# The Lie product formula and its first-order error bound

**Conventions.** $A$ and $B$ are bounded, time-independent Hermitian operators on a Hilbert space, with $H=A+B$ and $C=[A,B]=AB-BA$. We set $\hbar=1$ in Problems 1 to 8. The norm $\|X\|$ is the supremum of $\|X\psi\|$ over unit vectors $\psi$. It obeys the triangle inequality and $\|XY\|\le\|X\|\,\|Y\|$, and for a finite matrix $\|X\|^2$ is the largest eigenvalue of $X^\dagger X$. Exponentials of bounded operators are defined by their power series, which converge in norm and may be differentiated term by term.

The propagator and the split step are

$$U(t)=e^{-iHt},\qquad S(\varepsilon)=e^{-i\varepsilon A}\,e^{-i\varepsilon B},$$

where the factor on the right acts first. A time $t>0$ is cut into $N$ steps of length $\varepsilon=t/N$. The error to be controlled is

$$\Delta_N=\left\|S(t/N)^N-U(t)\right\|.$$

## Problem 1. Two tools

(a) Show that $e^{-isA}$ is unitary for real $s$, and that $\|VXW\|=\|X\|$ for unitary $V$ and $W$.

(b) Let $B(s)=e^{-isA}Be^{isA}$. Show that $\|B-B(s)\|\le s\|C\|$ for $s\ge0$.

**Solution.** (a) Since $A$ is Hermitian, the adjoint of $e^{-isA}$ is $e^{isA}$, which is also its inverse. The same argument applies to $B$ and $H$. A unitary $W$ maps the set of unit vectors onto itself, and a unitary $V$ preserves lengths. The supremum of $\|VXW\psi\|$ therefore equals that of $\|X\psi\|$.

(b) The operator $A$ commutes with its own exponential, so the product rule gives

$$\frac{dB(s)}{ds}=-i\,e^{-isA}(AB-BA)\,e^{isA}.$$

Integration from $B(0)=B$ yields

$$B-B(s)=i\int_0^s e^{-iuA}\,C\,e^{iuA}\,du .$$

By (a) the integrand has norm $\|C\|$ for every $u$. The norm of an integral is at most the integral of the norm, hence

$$\|B-B(s)\|\le s\,\|C\|. \tag{1}$$

## Problem 2. The leading error of one step

Find the first nonvanishing term of $S(\varepsilon)-U(\varepsilon)$ in powers of $\varepsilon$ when $C\ne0$, and bound the remainder.

**Solution.** Multiplying the two series in $S$, with every $A$ kept to the left of every $B$, gives

$$S(\varepsilon)=1-i\varepsilon(A+B)-\frac{\varepsilon^2}{2}\left(A^2+2AB+B^2\right)+\dots$$

The series of the propagator contains both orderings:

$$U(\varepsilon)=1-i\varepsilon(A+B)-\frac{\varepsilon^2}{2}\left(A^2+AB+BA+B^2\right)+\dots$$

The terms of order zero and one cancel in the difference, and those of order two leave $-\tfrac12\varepsilon^2(AB-BA)$. Thus

$$e^{-i\varepsilon A}e^{-i\varepsilon B}=e^{-i\varepsilon(A+B)}-\frac{\varepsilon^2}{2}[A,B]+R(\varepsilon). \tag{2}$$

Taylor's theorem in integral form gives the remainder as

$$R(\varepsilon)=\frac12\int_0^\varepsilon(\varepsilon-s)^2\left[S'''(s)-U'''(s)\right]ds .$$

Put $M=\|A\|+\|B\|$. The derivatives are $S'''=(-i)^3\sum_{m=0}^3\binom3m A^mSB^{3-m}$ and $U'''=(-i)^3H^3U$. Because $S$ and $U$ are unitary, each derivative has norm at most $M^3$. It follows that $\|R(\varepsilon)\|\le M^3\varepsilon^3/3$, so the remainder is $O(\varepsilon^3)$ in norm.

## Problem 3. A one-step bound without a remainder

Prove that for every $\varepsilon\ge0$

$$\|S(\varepsilon)-U(\varepsilon)\|\le\frac{\varepsilon^2}{2}\|C\|. \tag{3}$$

**Solution.** Interpolate between the two operators with

$$F(s)=e^{-i(\varepsilon-s)H}\,e^{-isA}\,e^{-isB},\qquad 0\le s\le\varepsilon,$$

so that $F(0)=U(\varepsilon)$ and $F(\varepsilon)=S(\varepsilon)$. Differentiating the three factors in turn gives

$$F'(s)=e^{-i(\varepsilon-s)H}\left[\,iHe^{-isA}-iAe^{-isA}-ie^{-isA}B\,\right]e^{-isB}.$$

Use $H-A=B$ in the first two terms and $e^{-isA}B=B(s)e^{-isA}$ in the third. The bracket becomes $i[B-B(s)]e^{-isA}$, and integration gives the identity

$$S(\varepsilon)-U(\varepsilon)=i\int_0^\varepsilon U(\varepsilon-s)\,\left[B-B(s)\right]\,S(s)\,ds .$$

The outer factors of the integrand are unitary and do not change its norm. With (1),

$$\|S(\varepsilon)-U(\varepsilon)\|\le\int_0^\varepsilon s\,\|C\|\,ds=\frac{\varepsilon^2}{2}\|C\|.$$

This proves (3) without any condition on the size of $\varepsilon$.

## Problem 4. From one step to $N$ steps

(a) Bound $\Delta_N$ and deduce the Lie product formula.

(b) Show that the factor $\tfrac12$ in the bound cannot be lowered.

**Solution.** (a) Abbreviate $S=S(\varepsilon)$ and $U=U(\varepsilon)$, so that $U^N=U(t)$. Then

$$S^N-U^N=\sum_{m=0}^{N-1}S^{m}\,(S-U)\,U^{N-1-m}. \tag{4}$$

Indeed, the term with index $m$ equals $S^{m+1}U^{N-1-m}-S^mU^{N-m}$. The sum telescopes: neighbouring terms cancel, leaving $S^N$ from the last term and $-U^N$ from the first.

All powers of $S$ and $U$ are unitary, so each of the $N$ terms has norm $\|S-U\|$. The triangle inequality and (3) give $\Delta_N\le N\varepsilon^2\|C\|/2$. With $\varepsilon=t/N$ this reads

$$\boxed{\;\left\|\left(e^{-iAt/N}e^{-iBt/N}\right)^N-e^{-i(A+B)t}\right\|\le\frac{t^2\,\|[A,B]\|}{2N}\;} \tag{5}$$

for bounded Hermitian $A$ and $B$, every $t>0$ and every positive integer $N$. The right side tends to zero as $N\to\infty$, which proves the Lie product formula

$$e^{-i(A+B)t}=\lim_{N\to\infty}\left(e^{-iAt/N}e^{-iBt/N}\right)^N .$$

The convergence holds in norm, uniformly on bounded time intervals. If $C=0$, then (5) gives $\Delta_N=0$ for every $N$.

(b) Let $C\neq0$, fix $N$ and let $t\to0$. In (4) the powers of $S$ and $U$ are $1+O(t)$, while (2) gives $S-U=-t^2C/(2N^2)+O(t^3)$. Adding the $N$ terms,

$$S^N-U^N=-\frac{t^2}{2N}\,C+O(t^3).$$

The ratio of the two sides of (5) therefore tends to 1. With a smaller factor the inequality would be violated at sufficiently short times.

## Problem 5. The sum over paths

Let the Hilbert space have a finite orthonormal basis $\{|x\rangle\}$. Write $K(x',x)=\langle x'|U(t)|x\rangle$ as a limit of sums over paths, and bound the errors of amplitudes and probabilities at finite $N$.

**Solution.** Define $K_N(x',x)=\langle x'|S(\varepsilon)^N|x\rangle$. Insert the completeness relation of the basis between each pair of neighbouring exponentials. With $x_0=x$ and $x_N=x'$,

$$K_N(x',x)=\sum_{x_1,\dots,x_{N-1}}\;\sum_{y_1,\dots,y_N}\;\prod_{n=1}^{N}\langle x_n|e^{-i\varepsilon A}|y_n\rangle\,\langle y_n|e^{-i\varepsilon B}|x_{n-1}\rangle . \tag{6}$$

Each sequence $x_0,y_1,x_1,\dots,y_N,x_N$ is a path of $2N$ half-steps, and the product is its weight. By the Cauchy–Schwarz inequality, a matrix element between unit vectors is at most the operator norm in modulus. Hence

$$|K_N-K|\le\Delta_N\le\frac{t^2\|C\|}{2N},$$

and the path sum (6) converges to $K$. This limit defines the real-time path integral on the finite basis.

Both amplitudes are matrix elements of unitary operators and have modulus at most 1. The transition probabilities thus obey

$$\left|\,|K_N|^2-|K|^2\right|\le\left(|K_N|+|K|\right)|K_N-K|\le2\Delta_N. \tag{7}$$

## Problem 6. The Hückel ring split into even and odd bonds

In the Hückel model of benzene, one electron moves among six orthonormal orbitals $|j\rangle$, with $j=0,\dots,5$ counted modulo 6. The common on-site energy is the zero of energy, and the resonance integral between neighbours is $-J$ with $J>0$:

$$H=-J\sum_{j=0}^{5}\left(|j\rangle\langle j+1|+|j+1\rangle\langle j|\right).$$

Let $A$ contain the even bonds $(0,1)$, $(2,3)$, $(4,5)$ and $B$ the odd bonds $(1,2)$, $(3,4)$, $(5,0)$. Put $\tau=Jt$ and $\theta=\tau/N$.

(a) Find the path weights and evaluate $K_2(0,0)$ by counting paths.

(b) Compute $\|C\|$ and state the bound (5) for the ring.

**Solution.** (a) Write $A=-JP$ and $B=-JQ$. Each site belongs to one even and one odd bond. The operator $P$ exchanges the two ends of every even bond, and $Q$ does the same for the odd bonds. Therefore $P^2=Q^2=1$, and the exponential series sum to

$$e^{-i\varepsilon A}=\cos\theta+iP\sin\theta,\qquad e^{-i\varepsilon B}=\cos\theta+iQ\sin\theta. \tag{8}$$

In each half-step the electron stays with amplitude $\cos\theta$ or crosses the active bond with amplitude $i\sin\theta$. A path with $m$ hops has weight $(i\sin\theta)^m(\cos\theta)^{2N-m}$.

For $N=2$ the half-steps act in the order $B,A,B,A$. Each hop changes the parity of the site, so a returning path has an even number of hops. The path without hops contributes $\cos^4\theta$. A path with two hops returns if both cross the same bond, which happens when both lie in the $B$ half-steps or both in the $A$ half-steps. The path with four hops runs $0\to5\to4\to3\to2$ and does not return. Hence

$$K_2(0,0)=\cos^4\theta-2\sin^2\theta\cos^2\theta. \tag{9}$$

(b) The product $T=PQ$ sends $|j\rangle$ to $|j-2\rangle$ for even $j$ and to $|j+2\rangle$ for odd $j$. It consists of two cycles of length three, so it is unitary with eigenvalues $1$ and $e^{\pm2\pi i/3}$, each occurring twice. Since $QP=T^{-1}$,

$$C=J^2\left(T-T^{-1}\right).$$

In an orthonormal eigenbasis of $T$ this operator is diagonal, with entries $0$ and $\pm2iJ^2\sin(2\pi/3)=\pm i\sqrt3\,J^2$. Thus $\|C\|=\sqrt3\,J^2$, and (5) becomes

$$\Delta_N\le\frac{\sqrt3\,\tau^2}{2N}. \tag{10}$$

## Problem 7. The error of the ring in closed form

Use the symmetry of $A$ and $B$ under translation by two sites to calculate $\Delta_N$ for $0<\theta<\pi/2$.

**Solution.** Introduce the orthonormal states

$$|k,r\rangle=\frac1{\sqrt3}\sum_{n=0}^{2}e^{ikn}\,|2n+r\rangle,\qquad r=0,1,\qquad k=0,\pm\frac{2\pi}{3}.$$

The operator $P$ exchanges $|k,0\rangle$ and $|k,1\rangle$, while $Q|k,0\rangle=e^{ik}|k,1\rangle$ and $Q|k,1\rangle=e^{-ik}|k,0\rangle$. Both are block diagonal. In terms of the Pauli matrices, with $\sigma_z=+1$ for $r=0$,

$$P_k=\sigma_x,\qquad Q_k=\sigma_x\cos k+\sigma_y\sin k,\qquad P_kQ_k=\cos k+i\sigma_z\sin k .$$

For $k=0$ the two matrices coincide. The energies are $\pm2J$, and $S_0^N=U_0(t)=e^{2i\tau\sigma_x}$, so this block has no error.

For $k=\pm2\pi/3$ define $\Sigma=P_k+Q_k=\tfrac12\sigma_x\pm\tfrac{\sqrt3}{2}\sigma_y$. This matrix squares to 1 and anticommutes with $\sigma_z$. The block of $H$ is $-J\Sigma$, with energies $\pm J$, and

$$U_k(t)=\cos\tau+i\Sigma\sin\tau .$$

Multiplying the two factors in (8) gives

$$S_k=1-\tfrac12\sin^2\theta+i\sin\theta\left(\Sigma\cos\theta\mp\tfrac{\sqrt3}{2}\,\sigma_z\sin\theta\right).$$

Define two angles between $0$ and $\pi/2$ by

$$\sin\frac\varphi2=\frac12\sin\theta,\qquad\tan\chi=\frac{\sqrt3}{2}\tan\theta. \tag{11}$$

Then $\cos\varphi=1-\tfrac12\sin^2\theta$ and $\sin\varphi=\sin\theta\,(\cos^2\theta+\tfrac34\sin^2\theta)^{1/2}$, so that $S_k=\cos\varphi+i\sin\varphi\,(\Sigma\cos\chi\mp\sigma_z\sin\chi)$. The matrix in the last bracket squares to 1. Raising $S_k$ to the power $N$ therefore multiplies $\varphi$ by $N$:

$$S_k^N=\cos N\varphi+i\sin N\varphi\,\left(\Sigma\cos\chi\mp\sigma_z\sin\chi\right). \tag{12}$$

The difference $X=S_k^N-U_k(t)$ has the form $d_0+i(d_1\Sigma+d_2\sigma_z)$ with real coefficients

$$d_0=\cos N\varphi-\cos\tau,\qquad d_1=\sin N\varphi\cos\chi-\sin\tau,\qquad d_2=\mp\sin N\varphi\sin\chi .$$

It follows that $X^\dagger X$ is the unit matrix times

$$d_0^2+d_1^2+d_2^2=2-2\left(\cos N\varphi\cos\tau+\sin N\varphi\sin\tau\cos\chi\right),$$

which is the same for both signs of $k$. The norm of a block-diagonal matrix is the largest norm of its blocks. With the half-angle formula,

$$\Delta_N^2=4\sin^2\frac{N\varphi-\tau}{2}+4\sin N\varphi\,\sin\tau\,\sin^2\frac\chi2. \tag{13}$$

## Problem 8. The order of convergence

(a) Find the behaviour of $\Delta_N$ for $N\to\infty$ at fixed $\tau$, and compare it with (10).

(b) Find the amplitudes from site 0 to the sites 0, 2 and 4, and determine which of them carry an error of order $1/N$.

**Solution.** (a) Expanding (11) gives $\varphi=\theta-\theta^3/8+O(\theta^5)$ and $\chi=\tfrac{\sqrt3}{2}\theta+O(\theta^3)$. With $\theta=\tau/N$,

$$N\varphi-\tau=-\frac{\tau^3}{8N^2}+O(N^{-4}),\qquad\chi=\frac{\sqrt3\,\tau}{2N}+O(N^{-3}).$$

The first term of (13) is $O(N^{-4})$, and the second is $3\tau^2\sin^2\tau/(4N^2)+O(N^{-4})$. Therefore

$$\lim_{N\to\infty}N\Delta_N=\frac{\sqrt3}{2}\,\tau\,|\sin\tau|. \tag{14}$$

For $\sin\tau\ne0$ the error is of first order in $1/N$, so the power of $N$ in (5) cannot be improved. The ratio of $\Delta_N$ to the bound (10) tends to $|\sin\tau|/\tau$, which approaches 1 as $\tau\to0$. If $\tau$ is a multiple of $\pi$, the second term of (13) vanishes and $N^2\Delta_N\to\tau^3/8$.

The error follows the bound at short times and then falls well below it, as the plot of $N\Delta_N$ against $\tau$ shows for $N$ = 8 and $N$ = 32, together with $N$ times the bound (10) and the limit (14). The curves from (13) lie close to this limit except around $\tau=\pi$ and $\tau=2\pi$. There the limit vanishes and only the error of second order remains, so the dips deepen as $N$ grows.

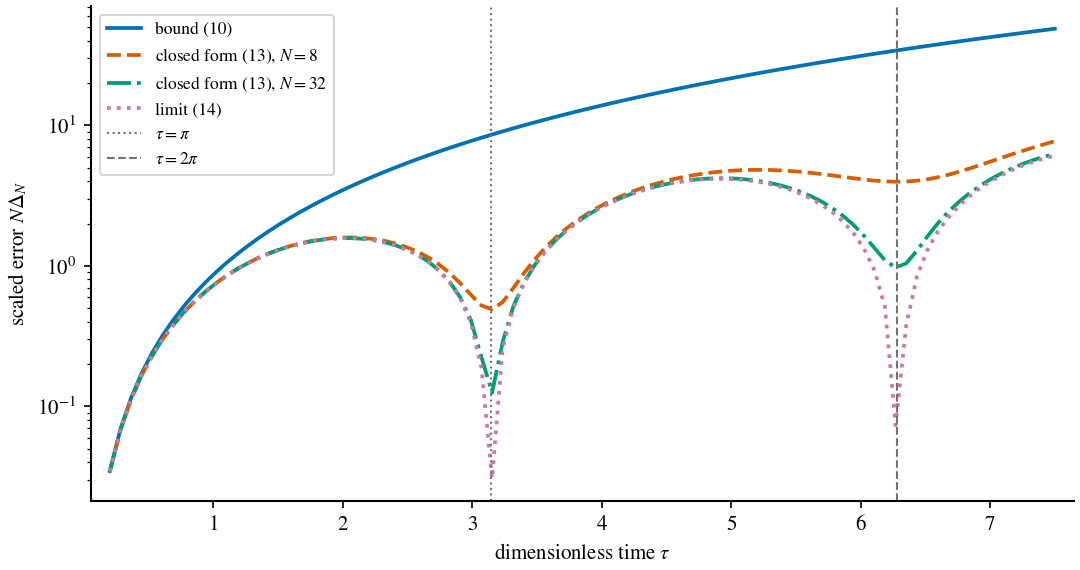

(b) From the definition of $|k,r\rangle$,

$$K_N(2n,0)=\frac13\sum_k e^{ikn}\,\langle k,0|S^N|k,0\rangle .$$

The diagonal element is $\cos2\tau$ for $k=0$. Since $\Sigma$ has a zero diagonal, (12) gives $\cos N\varphi\mp i\sin N\varphi\sin\chi$ for $k=\pm2\pi/3$. The sums are

$$K_N(0,0)=\tfrac13\left(\cos2\tau+2\cos N\varphi\right),$$

$$K_N(2,0)=\tfrac13\left(\cos2\tau-\cos N\varphi+\sqrt3\sin N\varphi\sin\chi\right),$$

$$K_N(4,0)=\tfrac13\left(\cos2\tau-\cos N\varphi-\sqrt3\sin N\varphi\sin\chi\right).$$

For $N=2$ the first expression equals $1-4\sin^2\theta+3\sin^4\theta$, in agreement with the path count (9). The amplitudes $K$ follow from the limits $N\varphi\to\tau$ and $\chi\to0$; in particular, $K(2,0)=K(4,0)=\tfrac13(\cos2\tau-\cos\tau)$.

The return amplitude does not contain $\chi$ and has no error of first order:

$$K_N(0,0)-K(0,0)=\frac{\tau^3\sin\tau}{12N^2}+O(N^{-4}).$$

The amplitudes to sites 2 and 4 have first-order errors of opposite sign, and their difference is

$$K_N(2,0)-K_N(4,0)=\frac{2}{\sqrt3}\sin N\varphi\,\sin\chi=\frac{\tau\sin\tau}{N}+O(N^{-3}). \tag{15}$$

The reflection $j\to-j$ leaves $H$ unchanged but exchanges $A$ and $B$, which reverses the order of the factors in $S$. Equation (15) measures the resulting violation of mirror symmetry at finite $N$.

## Problem 9. How many steps does the ring need?

Take $J$ = 2.5 eV as an assumed parameter of the Hückel model, and propagate for $t$ = 1 fs.

(a) Find the number of steps from which (10) guarantees $\Delta_N\le\delta$, with $\delta$ = 0.01.

(b) Tabulate the error, its bound and the asymmetry (15) for $N$ = 8, 32, 128 and 512.

(c) Estimate the required number of steps from (14), check the estimate with (13), and find the probability of arrival at site 2.

**Solution.** (a) With $\hbar$ restored, the dimensionless time of the model is $\tau=Jt/\hbar$ = 3.798. The bound (10) is 12.49 divided by $N$. It is at most $\delta$ when

$$N\ge\frac{\sqrt3\,J^2t^2}{2\hbar^2\delta},$$

that is, from $N$ = 1250 onward. By (7), every site-to-site probability obtained from the path sum then differs from its limit by at most 0.02.

(b) All four values of $N$ satisfy $\theta<\pi/2$, so (11), (13) and (15) apply.

| $N$ | $\Delta_N$ from (13) | Bound (10) | Error divided by bound | $K_N(2,0)-K_N(4,0)$ |
|---|---|---|---|---|
| 8 | 0.258 | 1.56 | 0.165 | −0.245 |
| 32 | 0.0629 | 0.390 | 0.161 | −0.0718 |
| 128 | 0.0157 | 0.0976 | 0.161 | −0.0181 |
| 512 | 0.00392 | 0.0244 | 0.161 | −0.00453 |

The error lies below the bound in every row. Their ratio approaches $|\sin\tau|/\tau$ = 0.161, as derived in Problem 8.

(c) By (14), $N\Delta_N$ tends to 2.008. Dividing by $\delta$ and rounding up gives the estimate $N$ = 201. At this $N$, equation (13) yields $\Delta_N$ = 0.009990, which is below $\delta$.

With the same $N$, the path sum gives $|K_N(2,0)|^2$ = 0.1178, compared with $|K(2,0)|^2$ = 0.1218. The difference has magnitude 0.0040, within the limit $2\Delta_N$ = 0.0200 set by (7).

For this model ring, the closed form thus shows that 201 steps meet the tolerance, while the commutator norm $\sqrt3\,J^2$ guarantees it through (5) for every $N$ of at least 1250.